Scaling only the Coulomb terms between two atoms by $\lambda$ requires each electron to be assigned to an atom. For two hydrogen atoms with clamped protons a distance $R$ apart, we assign electron $a$ to $A$ and $b$ to $B$, without antisymmetry between them. The assignment fixes the line styles in Fig. 1, wherever the electrons go.

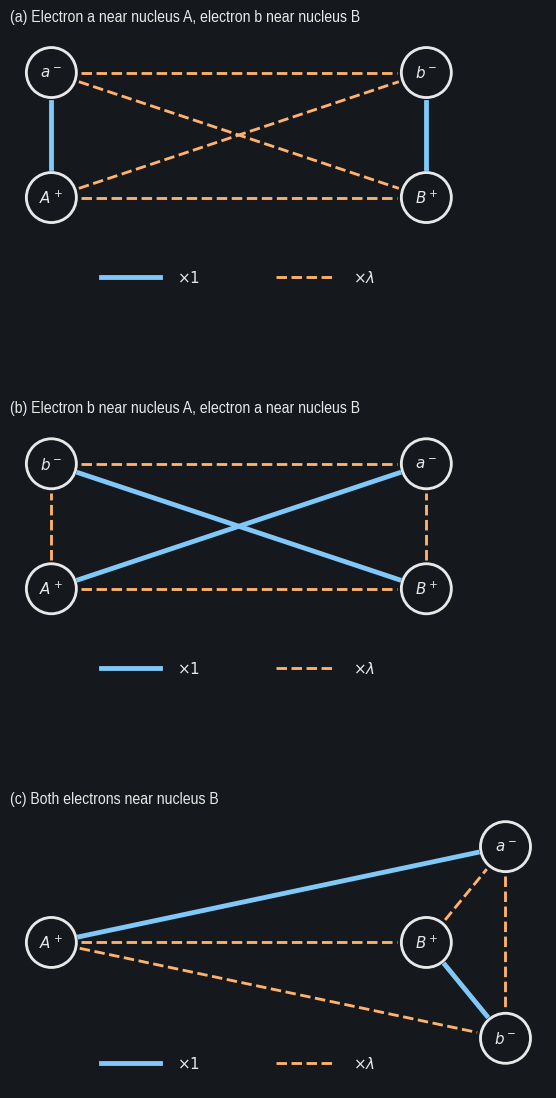

**Figure 1.** Coulomb terms for three arrangements of two labelled electrons and two protons. Solid blue terms keep full strength; dashed orange terms are multiplied by $\lambda$. Schematic, not to scale.

In (a), the short vertical attractions are blue, and the energy at large $R$ is $-1\,E_h$ for any $\lambda$, apart from the weak dispersion term. In (b) they are orange: each electron is bound by a proton of effective charge $\lambda$, contributing $-\lambda^2/2$. The blue diagonals add $-2/R$ and the orange horizontals $+2\lambda/R$. In atomic units, (b) therefore lies above (a) by

$$\Delta\approx(1-\lambda)\left(1+\lambda-\frac{2}{R}\right).$$

At large $R$ this gap closes only at $\lambda=1$, where the line styles lose their meaning and (a) and (b) differ only by electron labels. Arrangement (c) does not join them: at $\lambda=1$ it is the ion pair H$^+\cdots$H$^-$, about $0.47-1/R$ above (a).

The degeneracy hardly affects the energy but ruins its partition. The orange terms, summed without their factor $\lambda$, give the interatomic Coulomb energy $W$: nearly zero in (a), but about $-2+2/R$ in (b). An equal mixture at $\lambda=1$ thus has $W\approx-1+1/R$, or $-0.93\,E_h$ at $R=15$ bohr. Configuration interaction in atom-centred functions that barely reach the other proton, and so exclude (b), gives $-1.2\times10^{-6}\,E_h$, the dispersion value. In the mixture, the intra-atomic energy rises by almost exactly the amount that $W$ falls, so an accurate total energy does not reveal the fault.